# Reading an electron's path from its induced currents

An electron passes under the gate of a model GaN HEMT and makes current flow in source, gate and drain before it reaches any of them. This page derives that current (the Ramo–Shockley theorem), then runs it backwards: from current readings to the electron's velocity, depth and charge.

## The problem

**Device.** The underside of the metal is the plane $y=0$, and GaN fills $y>0$ as a homogeneous, isotropic dielectric. The gate covers $-L/2<x<L/2$. A source-connected plate covers $x<-L/2$ and a drain-connected plate covers $x>L/2$. The gaps between them have zero width, and all three electrodes are long in $z$.

**Motion.** One charge $q$ moves along $x$ at constant velocity $v$ and constant depth $d$. All other charge stands still, and the electrode potentials are fixed.

**Sign.** A current $i_k$ is positive when it flows from the circuit into electrode $k$.

**Data.** The readings below were made for this exercise, in the form a quasi-static field calculation would give. Currents are rounded to the nearest 1 nA; times are free of error.

| Electrode | Time (fs) | Current (nA) |
|---|---:|---:|
| source | 200 | −104 |
| source | 400 | −308 |
| source | 600 | −150 |
| drain | 1200 | 152 |
| drain | 1400 | 306 |
| drain | 1600 | 102 |
| gate | 500 | 257 |

The gate length is supplied separately: $L$ = 150 nm with a standard uncertainty of 2 nm. The source pulse comes before the drain pulse, so the charge moves towards the drain and $v>0$.

**Task.** Find $v$, $d$ and $q$ with their uncertainties. Keep the gate reading aside as a check.

## The theorem

Let $\varepsilon$ be a linear, time-independent permittivity (a scalar or a symmetric tensor), and let the fields be quasi-static. By superposition, the bias and the stationary charges contribute a constant charge to each electrode. What changes is the part due to $q$ alone, with every electrode grounded. Call its potential $\psi$:

$$\nabla\cdot(\varepsilon\nabla\psi)=-q\,\delta(\mathbf r-\mathbf r_q),\qquad \psi=0\ \text{on all electrodes}.$$

The *weighting potential* $\phi_k$ belongs to the same electrodes and dielectric with all free charge removed:

$$\nabla\cdot(\varepsilon\nabla\phi_k)=0,\qquad \phi_k=1\ \text{on electrode }k,\quad \phi_k=0\ \text{on the others}.$$

It is dimensionless: a potential per volt. Green's identity links the two, with $\mathbf n$ pointing out of the dielectric:

$$\int\left[\phi_k\nabla\cdot(\varepsilon\nabla\psi)-\psi\nabla\cdot(\varepsilon\nabla\phi_k)\right]dV=\oint\left[\phi_k\,\varepsilon\nabla\psi-\psi\,\varepsilon\nabla\phi_k\right]\cdot\mathbf n\,dS .$$

The left side is $-q\phi_k(\mathbf r_q)$. On the right, $\psi=0$ removes the second term on the electrodes. The first term leaves the induced charge $Q_k$, because $\varepsilon\nabla\psi\cdot\mathbf n$ is the surface charge density on the metal.

The far hemisphere of radius $R$ adds nothing here. On it $\psi$ falls as $R^{-2}$ and $\nabla\psi$ as $R^{-3}$, while $\phi_k$ stays bounded and the integral of $|\nabla\phi_k|$ over the hemisphere grows no faster than $R$. Both far terms therefore vanish at least as fast as $1/R$. Hence

$$Q_k=-q\,\phi_k(\mathbf r_q).$$

Until the charge lands on an electrode, $Q_k$ can change only through the circuit. Differentiating in time gives

$$\boxed{\,i_k=q\,\mathbf v\cdot\mathbf E_k,\qquad \mathbf E_k=-\nabla\phi_k\,}$$

where $\mathbf E_k$ has the unit 1/m.

## The currents in this device

Laplace's equation with the stated boundary values has the bounded solutions

$$\phi_s=\frac12-\frac1\pi\arctan\frac{x+L/2}{y},\qquad \phi_d=\frac12+\frac1\pi\arctan\frac{x-L/2}{y},\qquad \phi_g=1-\phi_s-\phi_d .$$

The permittivity has dropped out.

An image charge confirms this independently. Under a grounded plane, $q$ induces the density $-qd/(2\pi r^3)$, where $r$ is the distance from the charge to the surface point. Integrating over $z$ gives $-qd/\{\pi[(x'-x)^2+d^2]\}$ per unit length in $x'$. Integrating that over the gate gives $-q\phi_g$.

Let $t_s$ and $t_d$ be the times at which the charge passes the source and drain edges of the gate, and let $\tau=d/v$. The theorem gives

$$i_s=\frac{q}{\pi}\frac{\tau}{(t-t_s)^2+\tau^2},\qquad i_d=-\frac{q}{\pi}\frac{\tau}{(t-t_d)^2+\tau^2},\qquad i_g=-i_s-i_d .$$

Two consequences shape the inversion:

- The negative source readings, with $v>0$, mean $q<0$.
- Multiplying $L$, $d$ and $v$ by one common factor leaves every current unchanged. The currents fix $\tau$ and the transit time $T=t_d-t_s=L/v$, but no length. That is why $L$ must be supplied.

## Inverting the readings

The reciprocal of a pulse is a parabola in time. Write $J=|i|$ and $y=1/J$ (from here on, $y$ is this reciprocal and no longer the depth coordinate). Then

$$y(t)=\frac{\pi}{|q|\tau}\left[(t-t_0)^2+\tau^2\right],$$

with $t_0=t_s$ or $t_d$. Three readings $y_1,y_2,y_3$ at spacing $h$, centred on $t_2$, determine it. With $D=y_1-2y_2+y_3$ and $X=t_0-t_2$,

$$X=\frac{h\,(y_1-y_3)}{2D},\qquad \tau^2=\frac{2h^2y_2}{D}-X^2,\qquad |q|=\frac{2\pi h^2}{D\,\tau}.$$

| Pulse | $t_0$ (fs) | $\tau$ (fs) | $\lvert q\rvert/e$ |
|---|---:|---:|---:|
| source | 430.1 | 160.1 | 1.0011 |
| drain | 1367.2 | 159.6 | 0.9980 |

The transit time is $T$ = 937.1 fs and the mean of the two $\tau$ values is $\bar\tau$ = 159.9 fs. The lengths follow from

$$v=\frac LT,\qquad d=\frac{L\bar\tau}{T}.$$

## How errors carry through

**From current to reciprocal.** Rounding with step $\Delta$ is modelled as an independent error, uniform between $-\Delta/2$ and $\Delta/2$. Its variance is $\Delta^2/12$, so $\sigma_J=\Delta/\sqrt{12}$ = 0.29 nA. To first order $\delta y=-y^2\,\delta J$, so the same rounding step disturbs a small current's reciprocal more.

**From reciprocals to pulse parameters.** Let $a=(1,-2,1)$, $b=(1,0,-1)$ and $c=(0,1,0)$. Differentiating the inversion formulas gives

$$\frac{\partial X}{\partial y_k}=\frac{hb_k/2-Xa_k}{D},\qquad \frac{\partial\tau}{\partial y_k}=\frac{2h^2c_k-Xhb_k+(X^2-\tau^2)a_k}{2\tau D},$$

$$\frac{\partial\ln|q|}{\partial y_k}=-\frac{a_k}{D}-\frac1\tau\frac{\partial\tau}{\partial y_k}.$$

**To velocity.** $T$ depends on all six readings through $t_s$ and $t_d$, which share none of them:

$$\sigma_T^2=\sigma_J^2\sum_{\text{6 readings}}\left(y_k^2\frac{\partial X}{\partial y_k}\right)^2,\qquad \left(\frac{\sigma_v}{v}\right)^2=\left(\frac{\sigma_L}{L}\right)^2+\left(\frac{\sigma_T}{T}\right)^2 .$$

The error of $L$ is taken as independent of the readings.

**To depth.** Here $\bar\tau$ and $T$ come from the same readings, so their errors are correlated and must be combined before squaring:

$$g_k=\frac{1}{\tau_s+\tau_d}\frac{\partial\tau}{\partial y_k}\pm\frac1T\frac{\partial X}{\partial y_k},\qquad \left(\frac{\sigma_d}{d}\right)^2=\left(\frac{\sigma_L}{L}\right)^2+\sigma_J^2\sum_{\text{6 readings}}\left(y_k^2g_k\right)^2 ,$$

where $\tau_s$ and $\tau_d$ are the two fitted values. The plus sign holds for source readings and the minus sign for drain readings, because $T=t_d-t_s$.

## Result

| Quantity | Value | Standard uncertainty |
|---|---:|---:|
| $v$ (km/s) | 160.1 | 2.1 |
| $d$ (nm) | 25.59 | 0.34 |
| $d/L$ | 0.1706 | 0.0002 |
| $\lvert q\rvert/e$, mean of both pulses | 0.9995 | 0.0010 |

The gate length dominates the uncertainty of $v$ and $d$: the readings contribute less than a fifth as much to either relative uncertainty. Finer current readings would therefore improve $d/L$, from which the error of $L$ cancels, but would hardly improve $d$.

**Checks on the premises**

1. The two $\tau$ values differ by less than twice the standard uncertainty of their difference, consistent with one depth and one velocity at both edges.
2. The inferred $|q|$ agrees with $e$ within twice its standard uncertainty. With the sign found above, the charge is one electron.
3. The gate reading was not used. With $q=-e$ and the inferred $v$ and $d$, the model gives 257.4 nA at 500 fs against the reading of 257 nA. The difference is smaller than one rounding step.

The plot below shows the model's three currents for $q=-e$ and the inferred times $t_s$, $t_d$ and $\bar\tau$, together with all seven readings. The source and drain readings lie close to their curves, and so does the single gate reading at 500 fs, which was not used in the inversion. The gate current is positive near the source edge and negative near the drain edge.

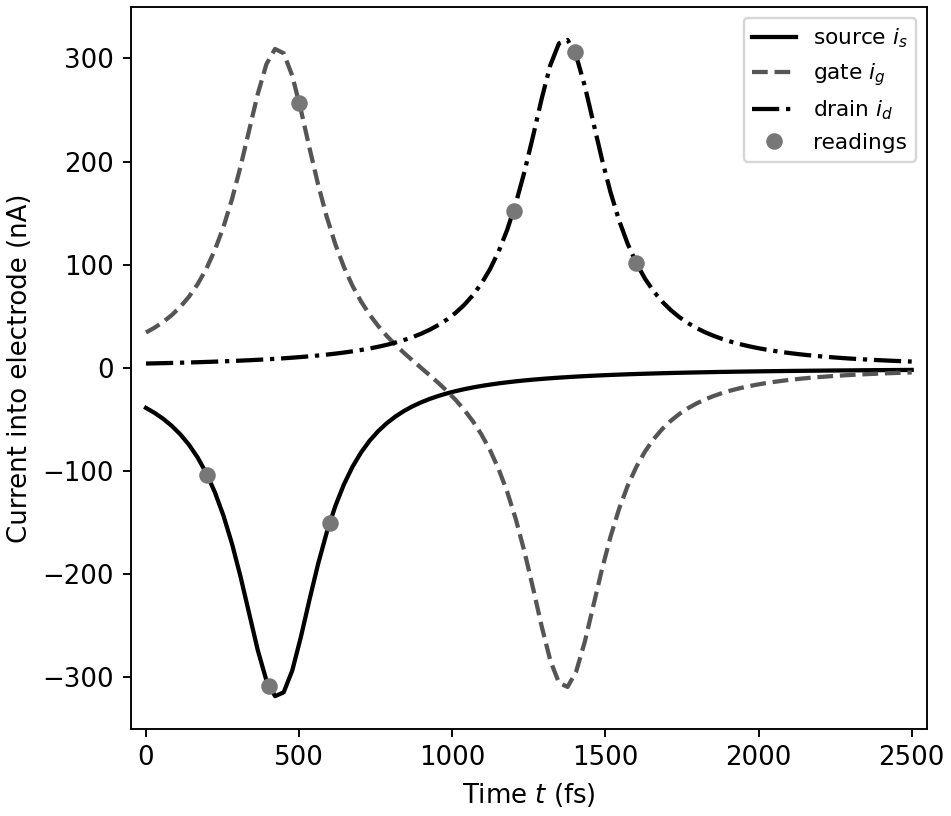

## From one pulse to gate noise

Now let many electrons cross independently, as a Poisson process, each with this $v$ and $d$. Let $I$ be the mean channel current, so the crossing rate is $I/e$. The Fourier transform of one gate pulse at angular frequency $\omega>0$ has magnitude

$$|\tilde\imath_g(\omega)|=2e\,e^{-\omega\tau}\left|\sin\frac{\omega T}{2}\right| ,$$

where the second $e$ is the base of the exponential. Carson's theorem gives the one-sided spectral density $S_g=2(I/e)\,|\tilde\imath_g|^2$, so

$$\frac{S_g}{2eI}=4\,e^{-2\omega\tau}\sin^2\frac{\omega T}{2}.$$

At 10 GHz the inferred times give a ratio of 0.0034. The ratio vanishes as $\omega\to0$, because an electron that passes the gate completely leaves no net charge on it. It contains $\tau$ and $T$ but no length, so the error of $L$, which dominates $v$ and $d$, does not enter this noise prediction.